Capture on an attractive power-law potential: the thermal rate coefficient and the Gorin rate

Two gas-phase species with number densities N₁ and N₂ react at a rate kN₁N₂ per unit volume, which defines the rate coefficient k. If their interaction has no barrier and every pair that is pulled together reacts, finding k means counting the collisions that end in capture. We do this count for an attraction proportional to 1/rⁿ, specialise it to n = 6 to obtain the Gorin rate, and apply it to a model of Al + O₂ in a uniform supersonic flow.

1. Premises and conventions

P1. The two species are distinct and meet in isolated two-body collisions. Their relative motion obeys classical mechanics, with reduced mass μ = m₁m₂/(m₁ + m₂).

P2. At separations r larger than a reaction radius r₀, the potential energy is

V(r) = −Cₙ/rⁿ, with Cₙ > 0 and n > 2.  (1)

The zero of energy is at infinite separation. V does not depend on the orientation or internal state of either partner, so rotation and vibration exchange no energy with the relative motion during the approach.

P3. A pair that reaches r₀ is captured and reacts. A pair that turns back outside r₀ does not react.

P4. Both species have Maxwell velocity distributions with the same temperature T and the same mean flow velocity u. The reaction does not disturb these distributions.

Sections 2 to 6 take the limit r₀ → 0, and Section 7 bounds the effect of a finite r₀. We write k_B for Boltzmann's constant, h for Planck's constant, ħ = h/(2π), and Γ(s) for the gamma function, the integral of x^(s−1) e^(−x) over x from 0 to ∞.

2. The centrifugal barrier

Consider a pair that starts far apart with relative speed v. Its impact parameter b is the distance by which the centres would miss each other if there were no force. The collision energy and the orbital angular momentum are

E = μv²/2, L = μvb, so that L² = 2μEb².  (2)

The force is central and independent of time, so E and L are conserved. The kinetic energy has a radial part, (μ/2)(dr/dt)², and a tangential part, L²/(2μr²). Since L is fixed, the tangential part is a function of r and can be grouped with the potential:

E = (μ/2)(dr/dt)² + U(r), with U(r) = L²/(2μr²) − Cₙ/rⁿ.  (3)

The collision is now a one-dimensional motion in the effective potential U. For L > 0 and n > 2, the repulsive centrifugal term dominates at large r and the attraction dominates at small r. To locate the barrier between these regions, set the slope to zero:

dU/dr = −L²/(μr³) + nCₙ/r^(n+1) = 0.

There is a single solution r_m, which satisfies

L²/(2μr_m²) = (n/2) Cₙ/r_mⁿ, or r_m = (nμCₙ/L²)^(1/(n−2)).  (4)

The second derivative there is −n(n − 2)Cₙ/r_m^(n+2). It is negative for n > 2, so the condition on n in P2 makes this point a maximum. Inserting (4) into U gives the barrier height:

U_m = (n/2 − 1) Cₙ/r_mⁿ = [(n − 2)/2] Cₙ [L²/(nμCₙ)]^(n/(n−2)).  (5)

Thus a potential with no barrier of its own acquires one through angular momentum. As L grows, the barrier moves inward and rises.

3. The capture cross section

If E < U_m, the radial velocity falls to zero outside the barrier and the pair separates again. If E > U_m, the pair crosses the barrier. Inside it dU/dr is positive, so the radial force points inward and the pair continues to r₀.

At fixed E, equations (2) and (5) show that U_m rises steadily from zero without limit as b increases. There is therefore one critical impact parameter b_c at which U_m = E, and collisions with b < b_c are captured. Let r_c be the barrier position in this critical collision. Setting U_m = E in the first form of (5) gives

r_c = [(n − 2)Cₙ/(2E)]^(1/n).  (6)

Next put L² = 2μEb_c² into the first form of (4), and use Cₙ/r_cⁿ = 2E/(n − 2) from (6):

E b_c²/r_c² = (n/2) Cₙ/r_cⁿ = nE/(n − 2).

Hence b_c² = n r_c²/(n − 2). The critical impact parameter exceeds the barrier radius because the attraction bends the path inward. The captured trajectories start within a disc of radius b_c, whose area is the capture cross section:

σ(E) = πb_c² = π [n/(n − 2)] [(n − 2)/2]^(2/n) (Cₙ/E)^(2/n).  (7)

The cross section falls with energy as E^(−2/n), so slow pairs are captured from farther away than fast ones.

4. The thermal average in a flowing gas

Let w₁ and w₂ be the velocity vectors of the partners measured from the flow velocity u. By P4 their joint distribution is proportional to exp[−(m₁w₁² + m₂w₂²)/(2k_BT)]. Introduce the centre-of-mass velocity G = (m₁w₁ + m₂w₂)/(m₁ + m₂) and the relative velocity w₁ − w₂, whose magnitude is v. The flow velocity cancels in this difference. Expanding the squares shows that

m₁w₁² + m₂w₂² = (m₁ + m₂)G² + μv².

The change of variables has a Jacobian of unit magnitude, so the distribution splits into a factor for G and a factor for the relative velocity. Integrating over G and over the directions of the relative velocity leaves the normalised speed distribution

f(v) = 4π [μ/(2πk_BT)]^(3/2) v² exp[−μv²/(2k_BT)].  (8)

It does not contain u. The rate coefficient is therefore set by the temperature in the frame that moves with the gas, whether the flow is subsonic or supersonic.

A particle of species 1 that meets partners at relative speed v sweeps out a capture volume σv per unit time. It is captured at the rate N₂σv, averaged over f. Multiplying by N₁ and comparing with the definition of k gives k = ∫ σ v f(v) dv. This integral and those below run from 0 to ∞ unless other limits are stated.

Substitute x = μv²/(2k_BT), for which v³ dv = 2(k_BT/μ)² x dx. Collecting the constants gives

k = v̄ ∫ σ(xk_BT) x e^(−x) dx, with v̄ = [8k_BT/(πμ)]^(1/2).  (9)

Here v̄ is the mean relative speed. By (7), σ(xk_BT) = σ(k_BT) x^(−2/n). The remaining integral of x^(1−2/n) e^(−x) is Γ(2 − 2/n), so

k = v̄ σ(k_BT) Γ(2 − 2/n).  (10)

The recurrence Γ(s + 1) = sΓ(s) gives Γ(2 − 2/n) = [(n − 2)/n] Γ(1 − 2/n). The factor (n − 2)/n cancels the factor n/(n − 2) in (7), and πv̄ = (8πk_BT/μ)^(1/2). The thermal capture rate coefficient under P1 to P4, with r₀ → 0, is therefore

k(T) = (8πk_BT/μ)^(1/2) [(n − 2)/2]^(2/n) Γ(1 − 2/n) (Cₙ/(k_BT))^(2/n).  (11)

5. Temperature dependence and two special cases

The mean speed contributes T^(1/2) and the cross section contributes T^(−2/n), so k is proportional to T^(1/2 − 2/n). On cooling, k rises for 2 < n < 4, stays constant for n = 4 and falls for n > 4. The apparent activation energy, defined by the local slope of an Arrhenius plot, is

E_a = k_BT² d(ln k)/dT = (1/2 − 2/n) k_BT.  (12)

For n > 4 the Arrhenius slope thus gives a positive activation energy, although V(r) has no barrier.

For n = 4, take an ion of charge q and a neutral partner with isotropic polarisability α, defined in SI units as induced dipole moment per unit field. The ion's field has magnitude |q|/(4πε₀r²), where ε₀ is the vacuum permittivity. The energy of the induced dipole is −α/2 times the field squared, so C₄ = αq²/[2(4πε₀)²]. With Γ(1/2) = π^(1/2), equation (11) becomes the Langevin rate,

k = 2π (2C₄/μ)^(1/2) = [|q|/(2ε₀)] (α/μ)^(1/2).  (13)

For n = 6, the power law of the London dispersion attraction between neutral partners, the factor [(n − 2)/2]^(2/n) is 2^(1/3). It combines with 8^(1/2) = 2^(3/2) to give 2^(11/6), and (11) becomes the Gorin rate,

k(T) = 2^(11/6) Γ(2/3) (π/μ)^(1/2) C₆^(1/3) (k_BT)^(1/6).  (14)

The numerical factor 2^(11/6) Γ(2/3) π^(1/2) equals 8.553. Because C₆ enters through a cube root, doubling it multiplies k by 1.26.

6. The same rate from transition-state theory

Transition-state theory writes k as k_BT/h times the ratio of two partition functions: that of a dividing surface, without the motion across it, and that of the reactants per unit volume. Its conditions are that the reactants are in thermal equilibrium and that no trajectory crosses the surface inward and then returns.

The Gorin model places this surface at the top of the centrifugal barrier for each L and lets the partners rotate and vibrate there as they do when free. P4 supplies the equilibrium, and Section 3 showed that a pair that has crossed the barrier does not return. By P2 the internal partition functions are the same at the surface as in the reactants, so they cancel, as does the centre-of-mass translation.

What remains for the reactants is the relative translation, with partition function (2πμk_BT/h²)^(3/2) per unit volume. What remains at the surface is the orbital motion, with L² = ℓ(ℓ + 1)ħ² and 2ℓ + 1 states for each ℓ = 0, 1, 2, … Therefore

k = (k_BT/h) [h²/(2πμk_BT)]^(3/2) Σ (2ℓ + 1) exp[−U_m/(k_BT)].  (15)

In the classical limit required by P1, the sum becomes an integral with (2ℓ + 1) dℓ = d(L²)/ħ². Planck's constant cancels, leaving

k = [2π/(μ³k_BT)]^(1/2) ∫ exp[−U_m/(k_BT)] d(L²).

Integrate by parts. The boundary term L² exp[−U_m/(k_BT)] vanishes at both ends. In the remaining integral take x = U_m/(k_BT) as the variable. By Section 3, the angular momentum whose barrier height is E satisfies L² = 2μEσ(E)/π, so

∫ exp[−U_m/(k_BT)] d(L²) = (2μk_BT/π) ∫ σ(xk_BT) x e^(−x) dx.

The two prefactors multiply to [8k_BT/(πμ)]^(1/2) = v̄, which reproduces (9). The classical Gorin transition state and the trajectory count thus give the same k for every n > 2.

7. A finite reaction radius

By (2) and (3), a pair reaches r₀ if its radial kinetic energy stays positive on the way in. This requires

b² < g(r) = r² [1 + Cₙ/(Erⁿ)] for all r ≥ r₀.

The slope dg/dr = 2r − (n − 2)Cₙ/(E r^(n−1)) is negative below r_c and positive above it, so g has its minimum g(r_c) = b_c² there. Equation (7) therefore holds unchanged as long as r_c ≥ r₀, which by (6) means

E ≤ E₀ = (n − 2)Cₙ/(2r₀ⁿ).

Above E₀, the smallest accessible value of g is g(r₀), and the cross section is πg(r₀). This is larger than (7), but it decreases with E and so stays below σ(E₀). The increase Δk over (11) is then positive and less than v̄σ(E₀) times the integral of x e^(−x) from x₀ = E₀/(k_BT) to ∞. That integral equals (1 + x₀) e^(−x₀). Dividing by (10), and using σ(E₀)/σ(k_BT) = x₀^(−2/n), gives

0 < Δk/k < x₀^(−2/n) (1 + x₀) e^(−x₀)/Γ(2 − 2/n).  (16)

8. Illustration: Al + O₂ in a uniform supersonic flow

Take Al atoms of mass 26.98 amu and O₂ molecules of mass 32.00 amu, so that μ = 14.64 amu. We model the pair by P1 to P4 with n = 6, an assumed coefficient C₆ = 100 eV Å⁶ and an assumed reaction radius r₀ = 3 Å. The results below belong to this model.

Both reactants are dilute in an argon carrier, treated as an ideal monatomic gas of atomic mass m = 39.95 amu. The gas expands steadily and adiabatically from rest at T₀ = 300 K into a uniform stream at T = 50 K. Conservation of enthalpy plus kinetic energy per atom reads (5/2)k_BT₀ = (5/2)k_BT + mu²/2, which gives a flow speed u = 510 m/s. Dividing by the sound speed [5k_BT/(3m)]^(1/2) gives a Mach number of 3.87.

At the collision energy E = k_BT = 4.31 meV, equations (6), (7) and (2) give:

Barrier radius: r_c = 5.99 Å
Critical impact parameter: b_c = 7.34 Å
Capture cross section: σ = 169 Å²
Critical angular momentum: L/ħ = 40.3

The mean relative speed is v̄ = 269 m/s and Γ(5/3) = 0.903. Their product with σ, as in (10), equals the Gorin rate (14):

k = 4.11 × 10⁻¹⁰ cm³/s at 50 K.

Keeping the discrete sum (15) raises this value by a fraction 2.3 × 10⁻⁴. The finite reaction radius corresponds to E₀ = 0.274 eV, or x₀ = 63.7, so by (16) it changes k by a fraction of at most about 4.0 × 10⁻²⁷.

At the reservoir temperature of 300 K, equation (14) gives 5.54 × 10⁻¹⁰ cm³/s, and the bound (16) is 1.4 × 10⁻⁴. Cooling to 50 K thus leaves the rate coefficient at 74.2% of its reservoir value. The apparent activation energy in the cold stream is k_BT/6 = 0.718 meV.

The rate coefficient k of this model is plotted against temperature for C₆ = 100 eV Å⁶, comparing the Gorin rate (14) with the thermal average (9) of the cross section of Section 7 for r₀ = 3 Å and with the upper bound from (16). On the logarithmic axes the Gorin rate is a straight line of slope 1/6, and the three curves are indistinguishable at the stream and reservoir temperatures. The finite radius raises k visibly above this line only as T approaches E₀/k_B = 3200 K, and the result stays below the bound throughout.

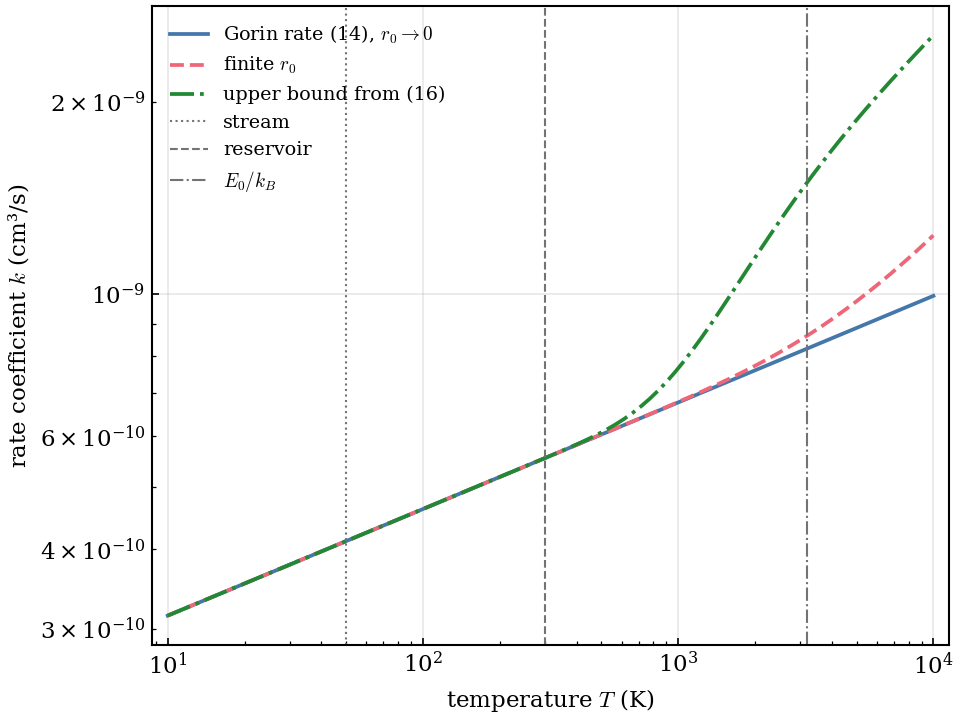

Finally, let O₂ be in large excess at a constant density N₂ = 5.0 × 10¹³ cm⁻³. Take the Al atoms to be carried along the flow axis z without diffusion and to be removed by capture alone. Their steady density obeys u dN₁/dz = −kN₂N₁, so

N₁(z) = N₁(0) exp(−z/λ), with λ = u/(kN₂).

The loss rate per atom is kN₂ = 2.06 × 10⁴ s⁻¹ and the decay length is λ = 2.48 cm. After 5 cm of flow, 13.3% of the Al atoms remain.